# Stability window of a cross-coupled neutralised pair

Two identical transistors, A and B, form a differential stage with the gates as input and the drains as output. Each has a gate–drain capacitance $C_{gd}$ that feeds the output back to the input. A neutralising capacitor $C_n\ge 0$ joins the gate of each transistor to the drain of the other. We derive the range of $C_n$ in which no passive source and load can make the differential mode oscillate at a given frequency. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

1. **Signals.** The circuit is linear and in the sinusoidal steady state, with time dependence $e^{j\omega t}$ and angular frequency $\omega=2\pi f>0$. Phasors are peak amplitudes, so an admittance $Y$ with voltage $V$ across it absorbs the mean power $\tfrac12|V|^2\,\mathrm{Re}\,Y$. Terminal currents count positive into the stage.
2. **Transistors.** Both sources are at signal ground. Each transistor has a conductance $g_i$ in parallel with a capacitance $C_{gs}$ from gate to source, a conductance $g_o$ in parallel with a capacitance $C_{ds}$ from drain to source, and a controlled current $g_mV_{gs}$ flowing from drain to source. The values $g_i$, $g_o$ and $g_m$ belong to one transistor at the frequency $\omega$, and they are real and positive.
3. **Feedback.** The paths between gates and drains are purely capacitive: they consist of $C_{gd}$ and $C_n$, with no resistance or inductance in series or in parallel.
4. **Terminations.** The two halves are terminated alike. Each sees a source admittance $Y_S$ at its gate and a load admittance $Y_L$ at its drain. A termination is called passive if its real part is zero or positive.

We call a two-port **unconditionally stable at $\omega$** if its input admittance has a positive real part for every passive load and its output admittance has a positive real part for every passive source.

## 2. From the pair to the half-circuit

Kirchhoff's current law at the gate and at the drain of transistor A gives

$$I_{gA}=(g_i+j\omega C_{gs})V_{gA}+j\omega C_{gd}(V_{gA}-V_{dA})+j\omega C_n(V_{gA}-V_{dB}),$$

$$I_{dA}=g_mV_{gA}+(g_o+j\omega C_{ds})V_{dA}+j\omega C_{gd}(V_{dA}-V_{gA})+j\omega C_n(V_{dA}-V_{gB}). \tag{1}$$

The equations for B follow by exchanging the labels A and B. In the differential mode the two halves carry opposite voltages:

$$V_{gA}=-V_{gB}=V_1,\qquad V_{dA}=-V_{dB}=V_2 .$$

> **Predict.** Does $C_n$ add to $C_{gd}$ or subtract from it? Answer separately for the coefficient of $V_1$ and the coefficient of $V_2$ in the gate current.

The current from gate A through $C_{gd}$ is $j\omega C_{gd}(V_1-V_2)$. The current through $C_n$ is $j\omega C_n(V_1+V_2)$, because that capacitor ends on the opposite drain. The two capacitances therefore add in the coefficient of $V_1$ and subtract in the coefficient of $V_2$.

The equations for B become the negatives of those for A, so one half describes the whole mode. With $I_1=I_{gA}$ and $I_2=I_{dA}$, equations (1) take the two-port form

$$I_1=Y_{11}V_1+Y_{12}V_2,\qquad I_2=Y_{21}V_1+Y_{22}V_2 . \tag{2}$$

Define the residual feedback susceptance

$$x=\omega\,(C_n-C_{gd}).$$

Collecting the coefficients of $V_1$ and $V_2$ gives

$$\begin{aligned}Y_{11}&=g_i+j\omega(C_{gs}+C_{gd}+C_n), & Y_{12}&=jx,\\ Y_{21}&=g_m+jx, & Y_{22}&=g_o+j\omega(C_{ds}+C_{gd}+C_n).\end{aligned} \tag{3}$$

At $C_n=C_{gd}$ the reverse admittance $Y_{12}$ vanishes and the stage is neutralised. For any other $C_n$, the term $jx$ appears in both the reverse and the forward admittance, since a capacitor conducts in both directions. We abbreviate two products:

$$q=g_ig_o,\qquad M=Y_{12}Y_{21}=-x^2+jg_mx . \tag{4}$$

## 3. Input admittance and oscillation

A load imposes $I_2=-Y_LV_2$. The second of equations (2) then gives

$$V_2=-\frac{Y_{21}}{Y_{22}+Y_L}\,V_1 . \tag{5}$$

For a passive load the denominator cannot vanish, because its real part is at least $g_o$. Substituting (5) into the first of equations (2) gives the input admittance

$$Y_{\rm in}=\frac{I_1}{V_1}=Y_{11}-\frac{M}{Y_{22}+Y_L}. \tag{6}$$

> **Predict.** Suppose that some passive load makes $\mathrm{Re}\,Y_{\rm in}$ zero or negative. Which passive source admittance lets the stage carry a signal with no generator connected?

With no generator the source imposes $I_1=-Y_SV_1$, so that

$$(Y_S+Y_{\rm in})\,V_1=0 .$$

If $\mathrm{Re}\,Y_{\rm in}\le0$, the choice $Y_S=-Y_{\rm in}$ is passive and satisfies this equation for any $V_1$. The circuit then sustains an oscillation at $\omega$. If instead $\mathrm{Re}\,Y_{\rm in}>0$ for every passive load, the sum $Y_S+Y_{\rm in}$ has a positive real part for every passive source. Then $V_1=0$, and (5) gives $V_2=0$. Unconditional stability thus excludes an undriven oscillation at $\omega$ for all passive terminations.

## 4. The worst load and the factor K

We now look for the smallest value that $\mathrm{Re}\,Y_{\rm in}$ can take. Write the total admittance at the drain as

$$Y_{22}+Y_L=g+jb,\qquad g=g_o+G_L,\qquad G_L=\mathrm{Re}\,Y_L .$$

As the load runs through all passive values, $g$ takes every value from $g_o$ upward and $b$ takes every real value.

> **Predict.** Will $C_{gs}$ or $C_{ds}$ appear in the stability condition? Is the worst load lossy or lossless?

The capacitance $C_{gs}$ enters the imaginary part of $Y_{11}$ and leaves $\mathrm{Re}\,Y_{\rm in}$ unchanged. The capacitance $C_{ds}$ shifts $b$, which already ranges over all real values. Neither can appear in the condition.

To find the worst load, set $b=g\tan\psi$ with $-\pi/2<\psi<\pi/2$. Then

$$\frac1{g+jb}=\frac{\cos\psi\;e^{-j\psi}}{g}=\frac{1+e^{-2j\psi}}{2g}.$$

Take $x\ne0$ first. By (4), $M$ has a nonzero imaginary part, so we can write $M=|M|e^{j\varphi}$ with $-\pi<\varphi<\pi$. The real part of (6) becomes

$$\mathrm{Re}\,Y_{\rm in}=g_i-\frac{\mathrm{Re}\,M+|M|\cos(\varphi-2\psi)}{2g}. \tag{7}$$

At fixed $g$ this is smallest when the cosine equals 1. That happens at $\psi=\varphi/2$, which lies in the allowed interval. The numerator is then $\mathrm{Re}\,M+|M|$, a positive number, so the subtracted term is largest when $g$ is smallest. The worst load is therefore lossless, with

$$g=g_o,\qquad b=g_o\tan(\varphi/2). \tag{8}$$

Inserting (8) into (7), and defining $N=2q-\mathrm{Re}\,M$, gives

$$\min\mathrm{Re}\,Y_{\rm in}=g_i-\frac{\mathrm{Re}\,M+|M|}{2g_o}=\frac{N-|M|}{2g_o}. \tag{9}$$

> **Predict.** Does the output port add a second condition?

The output admittance is $Y_{\rm out}=Y_{22}-M/(Y_{11}+Y_S)$, which is (6) with the ports exchanged. The exchange leaves $M$ and $q$ unchanged, so the same steps give

$$\min\mathrm{Re}\,Y_{\rm out}=\frac{N-|M|}{2g_i}.$$

Both minima are positive when $N>|M|$, and neither is positive otherwise. Given $g_i>0$ and $g_o>0$, unconditional stability is therefore equivalent to $K>1$, where

$$K=\frac{N}{|M|}=\frac{2\,\mathrm{Re}\,Y_{11}\,\mathrm{Re}\,Y_{22}-\mathrm{Re}(Y_{12}Y_{21})}{|Y_{12}Y_{21}|} \tag{10}$$

is Rollett's stability factor. For $x=0$ we have $M=0$, so $Y_{\rm in}=Y_{11}$ and $Y_{\rm out}=Y_{22}$ whatever the terminations. This case is unconditionally stable and satisfies $N>|M|$, and we assign it $K=\infty$.

## 5. Solving for the window

From (4),

$$N=2q+x^2,\qquad |M|=|x|\sqrt{g_m^2+x^2},$$

so the stability factor of the pair is

$$K=\frac{2q+x^2}{|x|\sqrt{g_m^2+x^2}}. \tag{11}$$

This is an even function of $x$. A capacitor $C_n$ that is too large by some amount gives the same $K$ as one that is too small by that amount.

> **Predict.** According to (11), $K$ diverges as $x\to0$ and tends to 1 as $|x|\to\infty$. Can there be a second stable range far from neutralisation? Look at the highest power of $x$ in $N^2-|M|^2$.

Since $N$ is positive and $|M|$ is not negative, $N>|M|$ is equivalent to $N^2-|M|^2>0$. Expanding,

$$\begin{aligned}N^2-|M|^2&=\left(4q^2+4qx^2+x^4\right)-\left(g_m^2x^2+x^4\right)\\&=4q^2-\left(g_m^2-4q\right)x^2 .\end{aligned} \tag{12}$$

The fourth powers cancel. What remains is linear in $x^2$ and changes sign at most once as $|x|$ grows, so there is no second stable range. The condition $K>1$ reads

$$\left(g_m^2-4q\right)x^2<4q^2 . \tag{13}$$

If $g_m^2\le4q$, the left side is zero or negative and (13) holds for every $C_n$. If $g_m^2>4q$, we may divide by the positive bracket and take the square root:

$$|x|<x_0,\qquad x_0=\frac{2q}{\sqrt{g_m^2-4q}} . \tag{14}$$

Restoring $x=\omega(C_n-C_{gd})$ and $q=g_ig_o$ gives the result.

**Stability window.** Under premises 1 to 4, and for $g_m^2>4g_ig_o$, the differential mode has $K>1$ at the angular frequency $\omega$ if and only if

$$\boxed{\;|C_n-C_{gd}|<\Delta C=\frac{2g_ig_o}{\omega\sqrt{g_m^2-4g_ig_o}}\;} \tag{15}$$

The window is centred on $C_{gd}$ and has the full width $2\Delta C$. At its edges $K=1$. The half-width $\Delta C$ does not contain $C_{gd}$. The pair without neutralising capacitors, $C_n=0$, lies inside the window if $C_{gd}<\Delta C$ and needs neutralisation otherwise.

> **Predict.** The voltage between the two gates is $2V_1$, and that between the two drains is $2V_2$. Does the window move if these are taken as the port voltages?

The port currents remain $I_1$ and $I_2$, so all four admittances in (3) are halved. The numerator and denominator of (10) are both divided by 4, and $K$ and the window stay the same. The symbols in (15) keep their meaning as values for one transistor and one capacitor.

## 6. Power gain inside the window

Define

$$U=\frac{g_m^2}{4g_ig_o}.$$

The premise $g_m^2>4q$ is the statement $U>1$. Since $g_m^2-4q=4q(U-1)$, equations (14) and (15) become

$$x_0^2=\frac{q}{U-1},\qquad \Delta C=\frac1\omega\sqrt{\frac{g_ig_o}{U-1}} . \tag{16}$$

> **Predict.** Is the greatest power gain available from the stage highest at the centre of the window or near its edges?

The load absorbs $\tfrac12|V_2|^2G_L$ and the input absorbs $\tfrac12|V_1|^2\,\mathrm{Re}\,Y_{\rm in}$. By (5), the ratio of these powers is

$$G_p=\frac{|Y_{21}|^2\,G_L}{D},\qquad D=(g^2+b^2)\,\mathrm{Re}\,Y_{\rm in}. \tag{17}$$

Both powers double for the whole pair, so $G_p$ is also the gain of the pair. Using (6),

$$D=g_i(g^2+b^2)-g\,\mathrm{Re}\,M-b\,\mathrm{Im}\,M .$$

Complete the square in $b$ and put $g=g_o+G_L$:

$$D=g_i\left(b-\frac{\mathrm{Im}\,M}{2g_i}\right)^2+g_iG_L^2+NG_L+\frac{N^2-|M|^2}{4g_i}. \tag{18}$$

The best susceptance removes the first term, so $b=g_mx/(2g_i)$. To describe the position in the window, introduce

$$s=\sqrt{1-\frac{x^2}{x_0^2}},$$

which is 1 at the centre and tends to 0 at the edges. Equations (12) and (14) give $N^2-|M|^2=4q^2s^2$. At the best susceptance, therefore,

$$\frac{D}{G_L}=N+g_iG_L+\frac{q^2s^2}{g_iG_L}.$$

The last two terms are positive and have the fixed product $q^2s^2$. By the inequality of the arithmetic and geometric means, their sum is least when they are equal. This gives $G_L=g_os$ and a sum of $2qs$. The greatest gain is thus

$$G_{\max}=\frac{g_m^2+x^2}{2q(1+s)+x^2}. \tag{19}$$

Inside the window $\mathrm{Re}\,Y_{\rm in}>0$, so the conjugate source $Y_S=Y_{\rm in}^*$ is passive and delivers all its available power. Hence $G_{\max}$ is also the greatest ratio of load power to available source power.

To simplify (19), insert $g_m^2=4qU$ and $x^2=q(1-s^2)/(U-1)$, and multiply numerator and denominator by $(U-1)/q$:

$$G_{\max}=\frac{4U(U-1)+1-s^2}{2(U-1)(1+s)+1-s^2}=\frac{(2U-1)^2-s^2}{(1+s)(2U-1-s)}.$$

The numerator is a difference of squares. Cancelling the positive factor $2U-1-s$ leaves

$$G_{\max}=\frac{2U-1+s}{1+s}=1+\frac{2(U-1)}{1+s}. \tag{20}$$

At the centre $G_{\max}=U$, which identifies $U$ as the greatest gain of the neutralised stage. As $s$ falls the gain rises, and it approaches $2U-1$ at either edge. The centre is thus the minimum of $G_{\max}$ within the window. The rise towards the edges comes with $K\to1$ and with an optimum load conductance $g_os$ that tends to zero.

Equation (16) now shows a trade-off. At fixed $\omega$ and fixed $g_ig_o$, a larger neutralised gain $U$ means a narrower window.

## 7. The common mode

> **Predict.** Drive both gates in phase. Does $C_n$ still cancel $C_{gd}$?

Put $V_{gA}=V_{gB}=V_1$ and $V_{dA}=V_{dB}=V_2$ in (1). Both capacitors at gate A now have the voltage $V_1-V_2$ across them, so they act in parallel. With the sources grounded as in premise 2, the admittances keep the form (3), with $x$ replaced by

$$x_c=-\omega\,(C_{gd}+C_n).$$

The steps from (4) to (14) hold for any real $x$. For $U>1$, the common mode is therefore unconditionally stable when $C_{gd}+C_n<\Delta C$, and not otherwise. If the pair needs neutralisation, $C_{gd}\ge\Delta C$, no value of $C_n$ meets this condition. The window (15) is then a statement about the differential mode, and freedom from common-mode oscillation depends on the terminations which that mode sees.

## 8. Numerical illustration

Consider a model stage for a 28 nm CMOS low-noise amplifier at $f$ = 140 GHz. For each half we assume the round values $g_m$ = 20 mS, $g_i$ = 3 mS, $g_o$ = 4 mS and $C_{gd}$ = 5 fF. These are assumed parameters, and the results below belong to this model. Gains in decibels are $10\log_{10}$ of the power ratio.

> **Predict.** Evaluate (15) with these values. Is the pair unconditionally stable with $C_n=0$?

The angular frequency is 8.80 × 10¹¹ rad/s. We have $g_m^2$ = 400 mS² and $4g_ig_o$ = 48 mS², so the premise $g_m^2>4g_ig_o$ holds, with $U$ = 8.33. Equation (14) gives $x_0$ = 1.28 mS, and division by $\omega$ gives $\Delta C$ = 1.45 fF. The window is

**3.55 fF < $C_n$ < 6.45 fF.**

It does not contain $C_n=0$. The table evaluates (11), (9) and (20) for five choices of $C_n$. Equation (20) was derived for the inside of the window, so no gain is listed outside it.

| $C_n$ (fF) | $x$ (mS) | $K$ | Least $\mathrm{Re}\,Y_{\rm in}$ (mS) | $G_{\max}$ (dB) |
|---|---|---|---|---|
| 0 | −4.40 | 0.481 | −5.84 | none |
| 4 | −0.880 | 1.41 | 0.895 | 9.78 |
| 5 | 0 | $\infty$ | 3 | 9.21 |
| 5.5 | 0.440 | 2.75 | 1.92 | 9.33 |
| 7 | 1.76 | 0.767 | −1.03 | none |

The first row has too little neutralisation and the last has too much. In both, $K<1$ and a passive load can make the input conductance negative. For $C_n=0$, equation (8) gives that load: it is lossless and brings the total susceptance at the drain to $b$ = −4.98 mS. In the three middle rows $K>1$, and the input conductance stays positive for every passive load. From the centre of the window to either edge, $G_{\max}$ rises from 9.21 dB towards 11.95 dB.

At $C_n=C_{gd}$, the common mode has $x_c$ = −8.80 mS, and (11) gives $K$ = 0.527. This is below 1, as Section 7 requires.

Compared with stages of lower $g_m$ at the same $g_i$, $g_o$ and $f$, the model stage tolerates less mismatch in the differential mode, as the plot of the least input conductance (9) against $|C_n-C_{gd}|$ shows. All three curves start from $g_i$ = 3 mS at neutralisation, and the zero crossing that marks the edge of the window lies at 1.45 fF for $g_m$ = 20 mS but at 3.78 fF for $g_m$ = 10 mS. For $g_m$ = 5 mS we have $g_m^2<4g_ig_o$, and the input conductance stays positive at any mismatch.

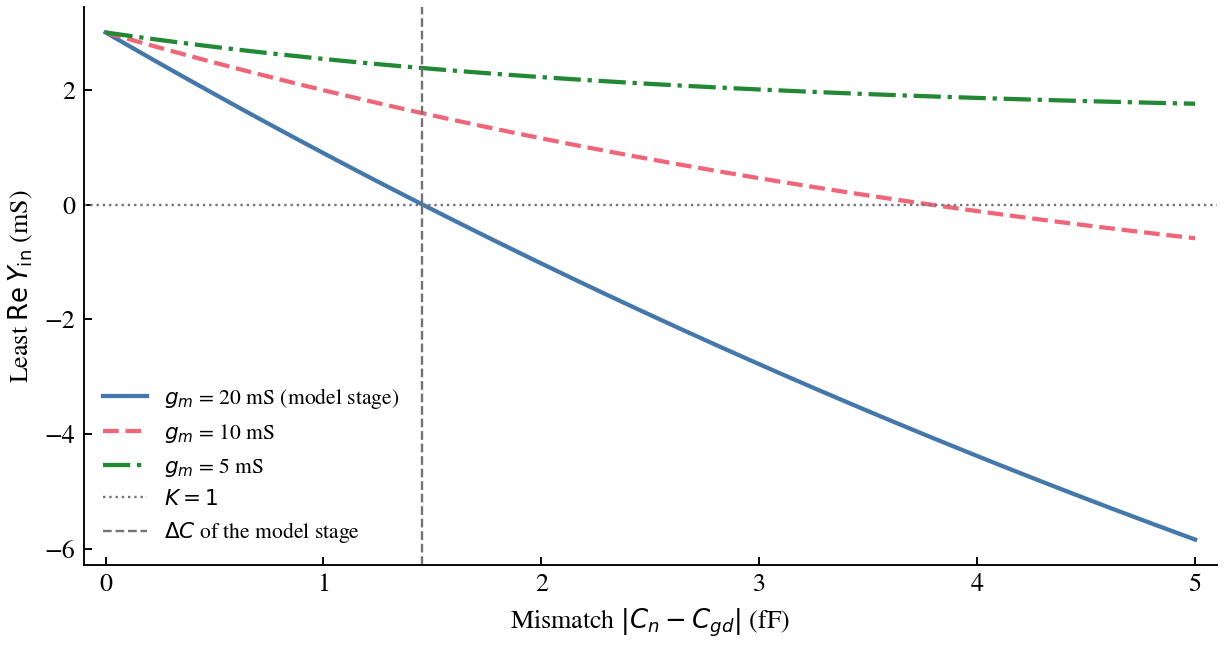

> **Predict.** Let $C_n$ and $C_{gd}$ share the nominal value $C_0$ = 5 fF, and let each deviate independently by up to a fraction $\varepsilon$ of it while the conductances stay fixed. How large may $\varepsilon$ be?

The largest mismatch occurs when one capacitance is at its upper limit and the other at its lower limit, so that $|C_n-C_{gd}|=2\varepsilon C_0$. By (15), the differential mode of the model stage remains unconditionally stable at 140 GHz for all such deviations provided that $\varepsilon<\Delta C/(2C_0)$, which is 14.5 %.